# Gas temperature in a cylinder discharged at constant rate with wall heating

A rigid cylinder of CF₄ is emptied through a flow controller into a recovery vessel. Gas that leaves carries energy with it, and the cylinder wall supplies heat to the gas that stays. The temperature of the remaining gas is derived here as a function of the mass fraction $s$ still in the cylinder.

## Premises and symbols

1. The cylinder has fixed volume $V$ and holds a single-phase ideal gas with constant specific heats $c_v$ and $c_p$ per unit mass. Their ratio is $\gamma=c_p/c_v>1$, and $c_p-c_v=R_s$, where $R_s=k_B/\mu$ and $\mu$ is the mass of one molecule.
2. The gas in the cylinder has one uniform temperature $T$ and one uniform pressure $p$ at each instant. Gas leaves in this same state.
3. Kinetic and gravitational energy are left out of the energy balance.
4. The mass outflow rate $w>0$ is constant. Nothing flows in.
5. The inner wall stays at the constant temperature $T_w$. It delivers the heat rate $H(T_w-T)$ to the gas, with a constant conductance $H>0$ in W/K. Heat into the gas counts as positive.

At $t=0$ the mass is $m_0$, the temperature $T_0$ and the pressure $p_0$. The mass fraction remaining is $s=m/m_0$. All temperatures are absolute.

## Step 1: mass balance

Premise 4 gives

$$\frac{dm}{dt}=-w,\qquad m=m_0-wt,\qquad s=1-\frac{wt}{m_0}.$$

Thus $s$ falls linearly from 1, and the derivation covers $0<s\le 1$.

## Step 2: energy balance

Take the gas inside the cylinder as an open system. Its volume is fixed and it has no shaft, so energy crosses its boundary as wall heat and with the outflow. Each unit of mass that leaves carries its internal energy $u$ and the flow work $p/\rho$ needed to push it out, where $\rho=m/V$ is the density. The first law reads

$$\frac{d(mu)}{dt}=H(T_w-T)-w\left(u+\frac{p}{\rho}\right).$$

The product rule and the mass balance turn the left side into

$$\frac{d(mu)}{dt}=m\frac{du}{dt}-wu.$$

The term $-wu$ appears on both sides and cancels, so the zero chosen for internal energy has no influence. For the ideal gas $du=c_v\,dT$ and $p/\rho=R_sT$. What remains is

$$m c_v\frac{dT}{dt}=H(T_w-T)-wR_sT.$$

The remaining gas is heated by the wall and cooled by the flow work it does on the departing gas.

## Step 3: from time to mass fraction

Since $ds/dt=-w/m_0$, the chain rule gives

$$m\frac{dT}{dt}=m_0s\left(-\frac{w}{m_0}\right)\frac{dT}{ds}=-ws\frac{dT}{ds}.$$

Insert this into the energy equation and divide by $-wc_v$. With $R_s/c_v=\gamma-1$ and the dimensionless wall conductance

$$h=\frac{H}{wc_v},$$

the result is

$$s\frac{dT}{ds}=(\gamma-1)T-h(T_w-T)=(\gamma-1+h)\,T-hT_w.$$

## Step 4: solution

Write $n=\gamma-1+h$, which is positive. The right side vanishes at the temperature

$$T_\infty=\frac{hT_w}{h+\gamma-1}.$$

Because $hT_w=nT_\infty$, the difference $\theta=T-T_\infty$ obeys

$$s\frac{d\theta}{ds}=n\theta.$$

Multiplying by $s^{-n-1}$ and collecting terms gives

$$\frac{d}{ds}\left(s^{-n}\theta\right)=s^{-n}\frac{d\theta}{ds}-ns^{-n-1}\theta=0.$$

Hence $s^{-n}\theta$ is constant. At $s=1$ it equals $T_0-T_\infty$, and therefore

$$\boxed{T(s)=T_\infty+(T_0-T_\infty)\,s^{\gamma-1+h},\qquad T_\infty=\frac{hT_w}{h+\gamma-1},\qquad h=\frac{H}{wc_v}.}$$

## Consequences

**No wall heat.** For $h=0$ the result becomes $T=T_0s^{\gamma-1}$. At fixed volume $s$ is the density ratio $\rho/\rho_0$, so this is the isentropic relation for an ideal gas with constant specific heats.

**Strong wall heat.** For $h\to\infty$ at fixed $s<1$, $T_\infty\to T_w$ and $s^n\to0$. The gas then takes the wall temperature.

**Limiting temperature.** Since $n>0$, $T\to T_\infty$ as $s\to0$. Multiplying the numerator and denominator of $T_\infty$ by $wc_v$ gives

$$T_\infty=\frac{HT_w}{H+wR_s}.$$

The specific heat has dropped out. At $T_\infty$ the wall heat $H(T_w-T_\infty)$ balances the flow work $wR_sT_\infty$.

**A flow limit.** The solution can be written as the weighted mean

$$T=(1-s^n)\,T_\infty+s^nT_0.$$

It lies between $T_\infty$ and $T_0$. If $T_0\ge T_{\min}$, the gas therefore stays at or above a chosen temperature $T_{\min}<T_w$ throughout the discharge when $T_\infty\ge T_{\min}$. Solving this inequality for the flow gives

$$w\le w_{\max}=\frac{H(T_w-T_{\min})}{R_sT_{\min}}.$$

**Pressure.** The ideal-gas law at fixed volume gives

$$\frac{p}{p_0}=s\,\frac{T}{T_0}.$$

The equation of Step 3 yields

$$\frac{d(sT)}{ds}=T+s\frac{dT}{ds}=(\gamma+h)T-hT_w.$$

If $T_0\ge T_\infty$, then $T\ge T_\infty>hT_w/(h+\gamma)$ and this derivative is positive. The pressure then falls steadily as the cylinder empties.

**Heat drawn from the wall.** With $dt=-(m_0/w)\,ds$, the heat delivered until the fraction $s$ remains is

$$Q=\frac{Hm_0}{w}\int_s^1\left[T_w-T(s')\right]ds'.$$

Inserting the solution and integrating the power of $s'$ gives

$$Q=\frac{Hm_0}{w}\left[(T_w-T_\infty)(1-s)-(T_0-T_\infty)\frac{1-s^{n+1}}{n+1}\right].$$

## Numerical illustration: CF₄ into a recovery vessel

A cylinder of volume 0.044 m³ holds CF₄ at 1000 kPa. The gas and the wall both start at 295 K, and the wall stays there. The flow controller passes 5 g/s into a recovery vessel kept at 100 kPa. The discharge stops when $s=0.2$.

The gas is modelled as ideal, with molecular mass 88 amu and an assumed heat-capacity ratio $\gamma=1.16$. The wall conductance is assumed to be $H=3$ W/K. The temperatures below are results of this model.

The gas constants and the initial mass are

$$R_s=\frac{k_B}{\mu}=94.5\ \mathrm{J/(kg\,K)},\qquad c_v=\frac{R_s}{\gamma-1}=591\ \mathrm{J/(kg\,K)},$$

$$m_0=\frac{p_0V}{R_sT_0}=1.58\ \mathrm{kg}.$$

The dimensionless conductance, the exponent and the limiting temperature follow:

$$h=\frac{H}{wc_v}=1.02,\qquad n=\gamma-1+h=1.18,\qquad T_\infty=254.9\ \mathrm{K}.$$

The table evaluates the boxed result, with $t=m_0(1-s)/w$ for the elapsed time. The fourth column gives the temperature without wall heat, $T_0s^{\gamma-1}$.

| Fraction left $s$ | Time (s) | $T$ (K) | $T$ without wall heat (K) | Pressure (kPa) |
|---|---|---|---|---|
| 0.8 | 63.1 | 285.7 | 284.7 | 775 |
| 0.5 | 158 | 272.6 | 264.0 | 462 |
| 0.2 | 253 | 260.9 | 228.0 | 177 |

At the end of the discharge the gas is 34.1 K colder than the wall. Without wall heat it would be 67.0 K colder. The wall has delivered $Q=13.5$ kJ. The final cylinder pressure is above that of the recovery vessel, and because the pressure falls steadily, the driving pressure difference is positive throughout.

Suppose the gas is to stay at or above 270 K however far the cylinder is emptied at constant flow. The flow limit is then

$$w_{\max}=\frac{H(T_w-T_{\min})}{R_sT_{\min}}=2.94\ \mathrm{g/s}.$$

The chosen flow exceeds this limit, and the table's last temperature lies below 270 K. Reducing the flow to $w_{\max}$ raises $T_\infty$ to 270 K, so the model gas meets the requirement at every stage of the discharge.

The mass fraction $s$ is varied from 1 down to 0.2, right to left in the plot, and the gas temperature is shown for the flows 5 g/s and $w_{\max}=2.94$ g/s, and for no wall heat. The wall and the initial gas are at 295 K, and both curves with wall heat have $H=3$ W/K. At the chosen flow the gas falls below $T_{\min}$ before the discharge ends, though later than without wall heat, while at $w_{\max}$ it levels off just above $T_{\min}$.

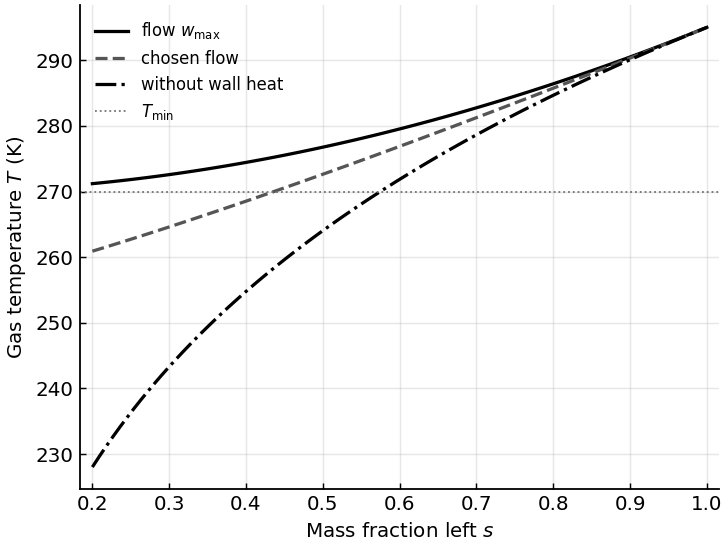

